# Does the third-order energy of a closed-shell atom need Hartree–Fock orbitals?

## Question

By the $2n+1$ rule, the third-order energy of a closed-shell atom follows from the first-order pair amplitudes as particle ladder plus hole ladder plus ring:

$$E_D^{(3)}=\tfrac18\sum t_{ab}^{mn}\tilde g_{mnrs}t_{ab}^{rs}+\tfrac18\sum t_{ab}^{mn}\tilde g_{cdab}t_{cd}^{mn}+\sum t_{ab}^{mn}\tilde g_{cnrb}t_{ac}^{mr}.$$

I want to apply this to a model of F⁻ whose series oscillates, but with the orbitals of the neutral atom. Is anything missing, and how large is it?

## Answer

Your formula assumes Hartree–Fock orbitals of the anion itself. Without that assumption, single excitations add one term in second order and four in third.

### Conventions

Take atomic units, a nonrelativistic Hamiltonian and real orthonormal spin orbitals. Indices $a,b,c,d$ are occupied in the determinant $\Phi$, $m,n,r,s$ are empty, and $i,j,k,l$ are either. Sums are unrestricted, and $\tilde g_{ijkl}=\langle ij|r_{12}^{-1}|kl\rangle-\langle ij|r_{12}^{-1}|lk\rangle$.

With the one-electron operator $h$, the Fock matrix is $f_{ij}=h_{ij}+\sum_a\tilde g_{iaja}$. Diagonalise its occupied and empty blocks separately, and assume that all empty levels $\varepsilon_m$ lie above all occupied levels $\varepsilon_a$. With braces for normal ordering relative to $\Phi$, and $E_{\rm ref}=\langle\Phi|H|\Phi\rangle$, split $H=H_0+U+W$:

$$H_0=E_{\rm ref}+\sum\varepsilon_i\{a_i^\dagger a_i\},\qquad U=\sum f_{ma}(a_m^\dagger a_a+a_a^\dagger a_m),$$

$$W=\tfrac14\sum\tilde g_{ijkl}\{a_i^\dagger a_j^\dagger a_la_k\}.$$

### Where the assumption enters

The perturbation $U+W$ has zero mean in $\Phi$, so $E^{(1)}=0$ and $E^{(3)}=\langle\Psi_1|U+W|\Psi_1\rangle$. The first-order function $\Psi_1=S+D$ contains singles $S=\sum t_a^m\Phi_a^m$ and doubles $D=\frac14\sum t_{ab}^{mn}\Phi_{ab}^{mn}$, with

$$t_a^m=\frac{f_{ma}}{\varepsilon_a-\varepsilon_m},\qquad t_{ab}^{mn}=\frac{\tilde g_{mnab}}{\varepsilon_a+\varepsilon_b-\varepsilon_m-\varepsilon_n}.$$

The Hartree–Fock condition is $f_{ma}=0$ (Brillouin's theorem). It removes both $U$ and $S$, leaving $\langle D|W|D\rangle$, which is your $E_D^{(3)}$.

### Dropping it

The second-order pair energy $E_D^{(2)}=\frac14\sum\tilde g_{mnab}t_{ab}^{mn}$ is joined by $E_S^{(2)}=\sum f_{ma}t_a^m$.

Since $U$ changes the excitation rank by one, $\langle S|U|S\rangle=\langle D|U|D\rangle=0$. Wick's theorem gives the remaining elements:

$$\langle\Phi_a^m|W|D\rangle=\tfrac12\sum_{bnr}\tilde g_{mbnr}t_{ab}^{nr}-\tfrac12\sum_{bcn}\tilde g_{bcan}t_{bc}^{mn},$$

$$\langle\Phi_a^m|U|D\rangle=\sum_{bn}f_{nb}t_{ab}^{mn},\qquad\langle\Phi_a^m|W|\Phi_b^n\rangle=\tilde g_{mban}.$$

Each single–double cross term occurs twice, so $E^{(3)}=E_D^{(3)}+L+Q$ with

$$L=\sum t_a^m\tilde g_{mbnr}t_{ab}^{nr}-\sum t_a^m\tilde g_{bcan}t_{bc}^{mn},$$

$$Q=\sum t_a^m\tilde g_{mban}t_b^n+2\sum t_a^mf_{nb}t_{ab}^{mn}.$$

$L$ is linear in the elements $f_{ma}$, and $Q$ is quadratic.

### A model of F⁻

Assume a point core (nucleus plus $1s^2$) of charge $Z$ = 7, and $N$ = 8 electrons, one in each $s$ or $p$ channel $(\ell,m_\ell,\sigma)$. Assume the same radial operator $h=-\frac12\partial_r^2+1/r^2-Z/r$ for every channel, and replace $1/r_{12}$ by its monopole part $1/r_>$. Keep two normalised radial functions, the first occupied and the second empty:

$$P_0\propto r^2e^{-\zeta r},\qquad P_1\propto(5-2\zeta r)P_0.$$

All numbers below belong to this model. Integration gives

$$h_{00}=\tfrac12\zeta(\zeta-Z),\qquad h_{11}=h_{00}+\tfrac25\zeta^2,\qquad h_{01}=\frac{\zeta(\zeta-Z/2)}{\sqrt5}.$$

The repulsion integrals between radial densities are proportional to $\zeta$:

| Integral | Densities | Value divided by $\zeta$ |
|---|---|---|
| $J_0$ | $P_0^2,\ P_0^2$ | 0.36328 |
| $J_1$ | $P_1^2,\ P_1^2$ | 0.28125 |
| $J$ | $P_0^2,\ P_1^2$ | 0.30859 |
| $K$ | $P_0P_1,\ P_0P_1$ | 0.05469 |
| $X$ | $P_0P_1,\ P_0^2$ | 0.08123 |
| $Y$ | $P_0P_1,\ P_1^2$ | 0.06900 |

With $\nu$ electrons in $P_0$, the energy $\nu h_{00}+\frac12\nu(\nu-1)J_0$ is least at $\zeta_\nu=Z/2-(\nu-1)\kappa/2$, where $\kappa=J_0/\zeta$. Because $X=J_0/(2\sqrt5)$, the off-diagonal Fock element and the level gap are

$$f=h_{01}+(N-1)X=\frac{\zeta(\zeta-\zeta_N)}{\sqrt5},\qquad\Delta=\tfrac25\zeta^2+NJ-K-(N-1)J_0.$$

Thus $\zeta_8$ satisfies Brillouin's condition, while the neutral atom's $\zeta_7$ gives $f=X$.

The interaction conserves each electron's channel, so the amplitudes reduce to $t_1=-f/\Delta$ and $t_2=-K/(2\Delta)$. The sums become

$$E_D^{(2)}=\binom N2Kt_2,\qquad E_S^{(2)}=Nft_1,$$

$$E_D^{(3)}=\binom N2t_2^2\,[J_1+J_0-4J+2(N-1)K],$$

$$L=2N(N-1)t_1t_2(Y-X),\qquad Q=Nt_1^2(NK-J)+2N(N-1)t_1t_2f.$$

For comparison, write $H$ in the nine channel-symmetric states with $p$ electrons promoted, where $H_0=E_{\rm ref}+p\Delta$:

$$H_{pp}=(N-p)h_{00}+ph_{11}+\binom{N-p}2J_0+\binom p2J_1+p(N-p)(J+K),$$

$$H_{p+1,p}=\sqrt{(p+1)(N-p)}\,[h_{01}+(N-1-p)X+pY],$$

$$H_{p+2,p}=\tfrac12K\sqrt{(p+1)(p+2)(N-p)(N-p-1)}.$$

### Size of the correction

Energies are in hartree. Changing $\zeta$ changes the basis, so each column has its own $E_{\rm ref}$ and lowest eigenvalue.

| Quantity | Anion orbitals | Neutral-atom orbitals |
|---|---|---|
| $\zeta$ | 2.229 | 2.410 |
| $E_D^{(2)}$ | -0.1224 | -0.1208 |
| $E_S^{(2)}$ | 0 | -0.1523 |
| $E_D^{(3)}$ | 0.0141 | 0.0127 |
| $L$ | 0 | -0.0105 |
| $Q$ | 0 | 0.0933 |
| $E^{(2)}+E^{(3)}$ | -0.1083 | -0.1776 |
| Lowest eigenvalue minus $E_{\rm ref}$ | -0.1125 | -0.2059 |

With anion orbitals, the positive ladders $J_1+J_0$ outweigh the negative ring contribution $2(N-1)K-4J$ and make $E^{(3)}$ positive. The Rayleigh–Schrödinger recursion on the matrix continues with $E^{(4)}$ = -0.00490 and $E^{(5)}$ = 0.00094 hartree, so orders two to five alternate in sign.

With neutral-atom orbitals, the missing third-order part is $L+Q$ = 0.0828 hartree, **6.5 times the three terms you kept**. The quadratic part dominates: $L$ is $(Y-X)/f$ = −0.15 times the second term of $Q$, and both terms of $Q$ are positive.

Since $E_S^{(2)}$ is negative and $L+Q$ positive, the singles enlarge the swing between second and third order. The full second order plus $E_D^{(3)}$ lies 0.0546 hartree below the lowest eigenvalue; adding $L+Q$ puts the sum 0.0283 hartree above it.

The exponent $\zeta$ is varied in the figure at fixed $Z$ = 7 and $N$ = 8, and the sums with and without $L+Q$ are compared with the lowest eigenvalue, all measured from $E_{\rm ref}$ at the same $\zeta$. The two sums coincide at the anion's $\zeta_8$ = 2.229 (left point), where $f=0$, and lie close to the eigenvalue there. At the neutral atom's $\zeta_7$ = 2.410 (right point) they have moved apart and lie on opposite sides of it.

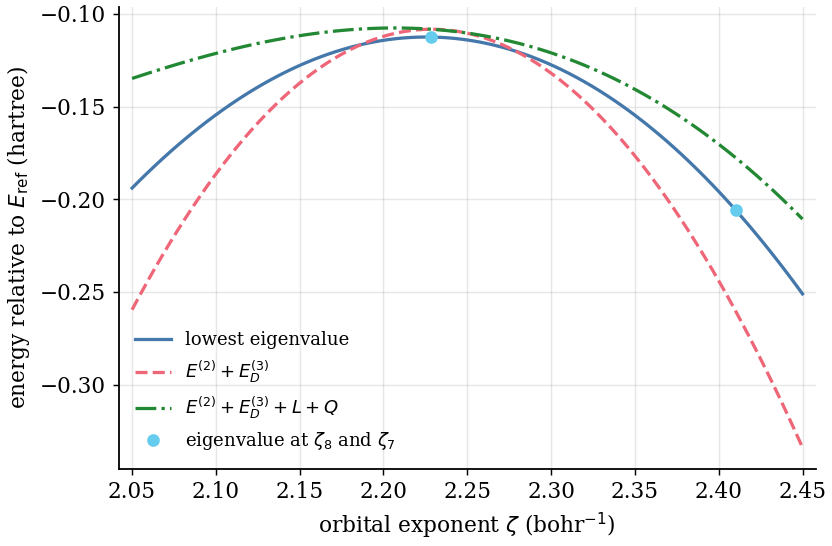

